# The zero-phonon width for quadratic coupling and its exchange limit

**Premises.** A centre has two nondegenerate electronic levels, a constant transition dipole and no population decay. In the lower level the lattice is harmonic, $H_g=\tfrac12\sum_k(p_k^2+\omega_k^2q_k^2)$, with mass-weighted coordinates and thermal occupations $n(\omega)=1/(e^{\hbar\omega/k_BT}-1)$. Excitation changes the stiffness of one collective coordinate and displaces nothing:

$$H_e=H_g+\tfrac12WQ^2,\qquad Q=\sum_kc_kq_k,\qquad \sum_kc_k^2=1 .$$

Thus $W$ is a squared angular frequency. At detuning $\Omega$ from the bare electronic frequency, the absorption is proportional to $\mathrm{Re}\int_0^\infty e^{i\Omega t}F(t)\,\mathrm dt$, where

$$F(t)=\langle e^{iH_gt/\hbar}e^{-iH_et/\hbar}\rangle$$

is averaged over the thermal state of $H_g$. The long-time decay $|F|\propto e^{-t/T_2^*}$ defines the pure dephasing time. It gives a Lorentzian zero-phonon line of full width at half maximum $\Delta\nu=1/(\pi T_2^*)$ in ordinary frequency.

## Problem 1. What is the second spectral function?

Let $G_0(z)=\sum_kc_k^2/(z^2-\omega_k^2)$, with $z=\omega+i0$ at real frequencies, and $C_0=|\mathrm{Im}\,G_0|$. Find the corresponding $G_1$ and $C_1$ of the excited centre.

**Solution.** The force matrices are $K_g=\mathrm{diag}(\omega_k^2)$ and $K_e=K_g+Wcc^{\mathsf T}$. Since $G_0=c^{\mathsf T}(z^2-K_g)^{-1}c$, and likewise $G_1$ with $K_e$, the resolvent identity gives $G_1=G_0+WG_0G_1$. Hence

$$G_1=\frac{G_0}{1-WG_0},\qquad C_1=|\mathrm{Im}\,G_1|=\frac{C_0}{|1-WG_0|^2}.\tag{1}$$

So $C_1$ is the spectrum of the same coordinate in the excited lattice.

*Two further premises.* The excited lattice is stable, which requires $\det K_e/\det K_g=1-WG_0(0)>0$. The modes form a continuum, with $\mathrm{Im}\,G_0=-C_0<0$ for all $\omega>0$.

## Problem 2. Where does temperature enter?

$G_0$ contains no temperature. Find the Fourier transform of the time-ordered function $D(s)=-(i/\hbar)\langle\mathcal T\,Q(s)Q(0)\rangle$, with $Q(s)$ evolving under $H_g$.

**Solution.** Each mode contributes an emission and an absorption term:

$$D(s)=-i\sum_k\frac{c_k^2}{2\omega_k}\left[(n_k+1)e^{-i\omega_k|s|}+n_ke^{i\omega_k|s|}\right].$$

Under $\int e^{i\omega s}\,\mathrm ds$ the term of mode $k$ becomes $c_k^2$ times

$$\frac{n_k+1}{\omega^2-\omega_k^2+i0}-\frac{n_k}{\omega^2-\omega_k^2-i0}.$$

The occupations cancel in the principal parts and add in the delta functions. The transform is even in $\omega$, and for $\omega>0$

$$\tilde D(\omega)=\mathrm{Re}\,G_0-i(2n+1)C_0.\tag{2}$$

## Problem 3. How are all orders in the coupling summed?

Find $\ln F$ at long times. Assume that $\int|D|\,\mathrm ds$ and $\int|s||D|^2\,\mathrm ds$ are finite.

**Solution.** In the interaction picture,

$$F=\Big\langle\mathcal T\exp\Big[-\frac{iW}{2\hbar}\int_0^tQ(s)^2\,\mathrm ds\Big]\Big\rangle .$$

By Wick's theorem and the linked-cluster theorem, $\ln F$ is the sum of connected contractions. Each vertex has two legs, so these are rings. There are $2^{m-1}(m-1)!$ rings with $m$ vertices, and the exponential supplies $1/(2^mm!)$, leaving the weight $1/(2m)$:

$$\ln F=\sum_{m\ge1}\frac{W^m}{2m}\mathrm{Tr}\,D^m=-\tfrac12\ln\det(1-WD).$$

Here $D$ is the integral operator with kernel $D(s-s')$ on $[0,t]$. The determinant continues the series beyond its radius of convergence.

*The long-time step.* The Szegő–Kac theorem gives $\ln\det(1-WD)=(t/2\pi)\int_{-\infty}^\infty\ln(1-W\tilde D)\,\mathrm d\omega+O(1)$, provided that $1-W\tilde D$ neither vanishes nor winds around zero. For $W\ne0$ its imaginary part is nonzero at $\omega\neq0$, and stability makes its real part positive at $\omega=0$. Being even, it has no net winding. Therefore

$$\ln F=-\frac{t}{2\pi}\int_0^\infty\ln[1-W\tilde D(\omega)]\,\mathrm d\omega+O(1).\tag{3}$$

## Problem 4. Why does the width contain n(n+1)?

Extract $1/T_2^*$ from (3), and bound it for any admissible $W$.

**Solution.** Using $(2n+1)^2=1+4n(n+1)$ with (1) and (2),

$$|1-W\tilde D|^2=|1-WG_0|^2\left[1+4n(n+1)W^2C_0C_1\right].$$

*The first factor drops out.* In the upper half plane, $G_0(z)$ has a nonzero imaginary part off the imaginary axis. On that axis it rises monotonically from $G_0(0)$ to zero, so stability keeps $1-WG_0$ positive. Thus $\ln(1-WG_0)$ is analytic in the half plane, and it falls as $-W/z^2$. Closing the contour shows that its integral along the real axis vanishes. Its real part is even, so $\int_0^\infty\ln|1-WG_0|\,\mathrm d\omega=0$.

What remains is

$$\boxed{\frac1{T_2^*}=\frac1{4\pi}\int_0^\infty\ln\left[1+4n(n+1)W^2C_0C_1\right]\mathrm d\omega}\tag{4}$$

with the integral over positive frequencies. To order $W^2$ this is $(W^2/\pi)\int_0^\infty n(n+1)C_0^2\,\mathrm d\omega$: one phonon is absorbed, with weight $n$, and one of equal frequency is emitted, with weight $n+1$.

*The bound.* With $\delta=\arg(1-WG_0)$, equation (1) gives $W^2C_0C_1=\sin^2\delta\le1$. Consequently

$$\frac1{T_2^*}\le\frac1{2\pi}\int_0^\infty\ln(2n+1)\,\mathrm d\omega=\frac{\pi k_BT}{8\hbar},$$

and the width vanishes as $T\to0$ at every admissible coupling.

## Problem 5. Which lifetime belongs to a pseudolocal mode?

Model a pseudolocal (quasi-local) mode as an oscillator with frequency-independent friction:

$$G_0=\frac1{\omega^2-\omega_0^2+i\omega/\tau}.\tag{5}$$

Interpret $\tau$ and find the contribution of the resonance to (4).

**Solution.** The poles of (5) describe an amplitude that decays at the rate $\gamma=1/(2\tau)$, so $\tau$ is the *energy* lifetime. By (1), $G_1$ has the same form and the same $\tau$, with $\omega_1^2=\omega_0^2+W$. The frequency change is $d=\omega_1-\omega_0$.

Assume that $|d|$ and $1/\tau$ are small compared with both $\omega_0$ and $k_BT/\hbar$. Across the resonance we may then put $W=2\omega_0d$ and $n=n(\omega_0)$. With $y=\omega-\omega_0-d/2$,

$$W^2C_0C_1=\frac{d^2\gamma^2}{[(y+d/2)^2+\gamma^2][(y-d/2)^2+\gamma^2]}=\frac{d^2\gamma^2}{|y^2+a|^2},$$

where $a=(\gamma+id/2)^2$. Adding $4n(n+1)d^2\gamma^2$ to $|y^2+a|^2$ multiplies the imaginary part $\gamma d$ of $a$ by $2n+1$. The argument of the logarithm in (4) is therefore $|y^2+b|^2/|y^2+a|^2$, with $b=a+2in\gamma d$.

Integrating $\int_{-\infty}^\infty\mathrm dy/(y^2+b)=\pi/\sqrt b$ with respect to $b$ gives

$$\int_{-\infty}^\infty\ln\left|\frac{y^2+b}{y^2+a}\right|\mathrm dy=2\pi\,\mathrm{Re}(\sqrt b-\sqrt a),$$

where the roots have positive real parts. Hence $1/T_2^*=\mathrm{Re}\sqrt b-\gamma$, or

$$\frac1{T_2^*}=\frac1{2\tau}\left[\mathrm{Re}\sqrt{1-d^2\tau^2+2i(2n+1)d\tau}-1\right].\tag{6}$$

## Problem 6. What is exchanged in the exchange limit?

Expand (6) for $k_BT\ll\hbar\omega_0$, and recover the result from random jumps.

**Solution.** The expansion parameter is $|b-a|/|a|=2n\gamma|d|/(\gamma^2+d^2/4)\le2n$, so small $n$ suffices whatever the value of $d\tau$. To first order, $\sqrt b=\sqrt a+in\gamma d/\sqrt a$. Taking the real part and putting $n\simeq e^{-\hbar\omega_0/k_BT}$ gives

$$\boxed{\frac1{T_2^*}=\frac{d^2\tau}{1+d^2\tau^2}\,e^{-\hbar\omega_0/k_BT}}\tag{7}$$

*The jump picture.* By detailed balance the mode takes up a quantum from the lattice at the rate $n/\tau$. It keeps the quantum for an exponentially distributed time $s$ of mean $\tau$, during which the optical frequency is shifted by $d$. Each visit multiplies $F$ on average by $\langle e^{-ids}\rangle=1/(1+id\tau)$. Rare, independent visits therefore damp $|F|$ at the rate

$$\frac n\tau\left[1-\mathrm{Re}\frac1{1+id\tau}\right]=\frac{n\,d^2\tau}{1+d^2\tau^2},$$

which is (7). The transition is exchanged between two frequencies separated by $d$.

For $|d|\tau\ll1$ the rate is $nd^2\tau$, the second-order result, and a shorter lifetime narrows the line. For $|d|\tau\gg1$ it is $n/\tau$, the rate of visits.

## Problem 7. Does the activated law persist to zero temperature?

Find the limit of (4) for the model (5) as $T\to0$.

**Solution.** The factor $n(n+1)$ now confines the integral to $\omega$ of order $k_BT/\hbar$, far below the resonance, where $C_j\simeq\omega/(\tau\omega_j^4)$ for $j=0,1$. The term added to 1 in the logarithm is of order $T^2$, so the logarithm can be linearised. With $\int_0^\infty x^2e^x(e^x-1)^{-2}\,\mathrm dx=\pi^2/3$,

$$\frac1{T_2^*}\simeq\frac{\pi W^2}{3\tau^2\omega_0^4\omega_1^4}\left(\frac{k_BT}{\hbar}\right)^3.\tag{8}$$

The exponent comes from the friction law: by the same scaling, $C_0\propto\omega^p$ with $p\ge1$ gives $T^{2p+1}$.

A power of $T$ eventually exceeds the exponential in (7). "Low temperature" in (7) thus means a window: $\hbar|d|,\ \hbar/\tau\ll k_BT\ll\hbar\omega_0$, with (8) small compared with (7).

## Problem 8. A model of the quasi-local mode of SiV⁻ in diamond

Represent the negatively charged silicon-vacancy centre by the two-level model above. Assume a mode energy $\hbar\omega_0$ of 64 meV, a damping $\hbar/\tau$ of 4 meV and a softening $-\hbar d$ of 2 meV on excitation. Find the zero-phonon width between 30 K and 300 K.

**Solution.** The transverse optical phonon of diamond lies at 1332 cm⁻¹ (compiled value, arXiv:cond-mat/0412643), or 165 meV. The assumed mode lies below this energy, and (5) treats it as a resonance in the continuum. The widths that follow rest on the assumed parameters and are the model's.

The lifetime is 0.165 ps and $|d|\tau$ is 0.50. Equation (7) becomes $\Delta\nu=A\,e^{-\Theta/T}$, where $A=d^2\tau/[\pi(1+d^2\tau^2)]$ is 387 GHz and $\Theta=\hbar\omega_0/k_B$ is 743 K. The second-order rate $nd^2\tau$ would make $A$ larger by the factor $1+d^2\tau^2$, here 1.25.

The table lists $\Delta\nu$ in GHz. Equation (4) is integrated numerically with (1) and (5), and the three limiting forms are evaluated at every temperature for comparison.

| $T$ (K) | Full integral (4) | Resonance (6) | Exchange (7) | Power law (8) |
|---|---|---|---|---|
| 30 | 3.81 × 10⁻⁵ | 6.86 × 10⁻⁹ | 6.86 × 10⁻⁹ | 3.59 × 10⁻⁵ |
| 50 | 4.02 × 10⁻⁴ | 1.37 × 10⁻⁴ | 1.37 × 10⁻⁴ | 1.66 × 10⁻⁴ |
| 100 | 0.270 | 0.230 | 0.230 | 0.00133 |
| 200 | 10.4 | 9.71 | 9.44 | 0.0106 |
| 300 | 37.7 | 35.9 | 32.5 | 0.0359 |

*Below the window.* Equations (7) and (8) cross at 51 K. At 30 K the power law reproduces the full integral to within a tenth, while the exchange formula is too small by a factor of more than a thousand.

The crossing of (7) and (8) marks the change from the $T^3$ law to activated broadening. The plot shows both forms and the full integral (4) as widths $\Delta\nu$ on a logarithmic scale against $T$, for $\hbar\omega_0$ = 64 meV, $\hbar/\tau$ = 4 meV and $-\hbar d$ = 2 meV. Below the vertical line at 51 K the full width approaches the power law, while above it the width approaches the exchange formula and leaves the power law far below.

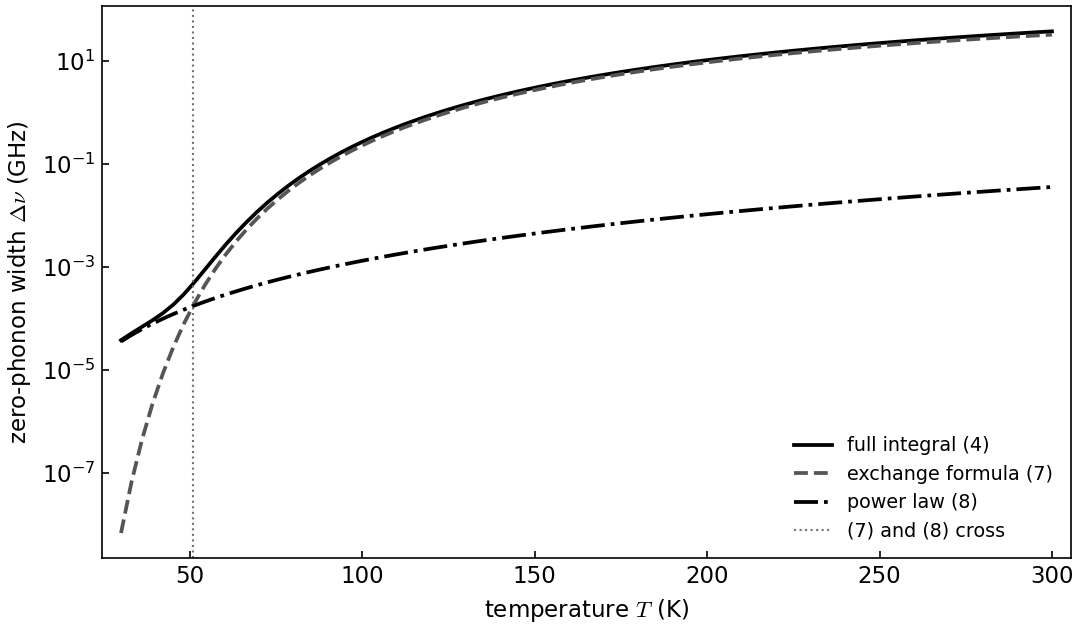

*Above the crossing.* At the three highest temperatures, $k_BT$ lies between $\hbar/\tau$ and $\hbar\omega_0$. There the exchange formula falls short of the full integral by less than a quarter, and (6) lies between the two. At 300 K the model's zero-phonon line is 37.7 GHz wide, corresponding to a pure dephasing time $T_2^*$ of 8.43 ps.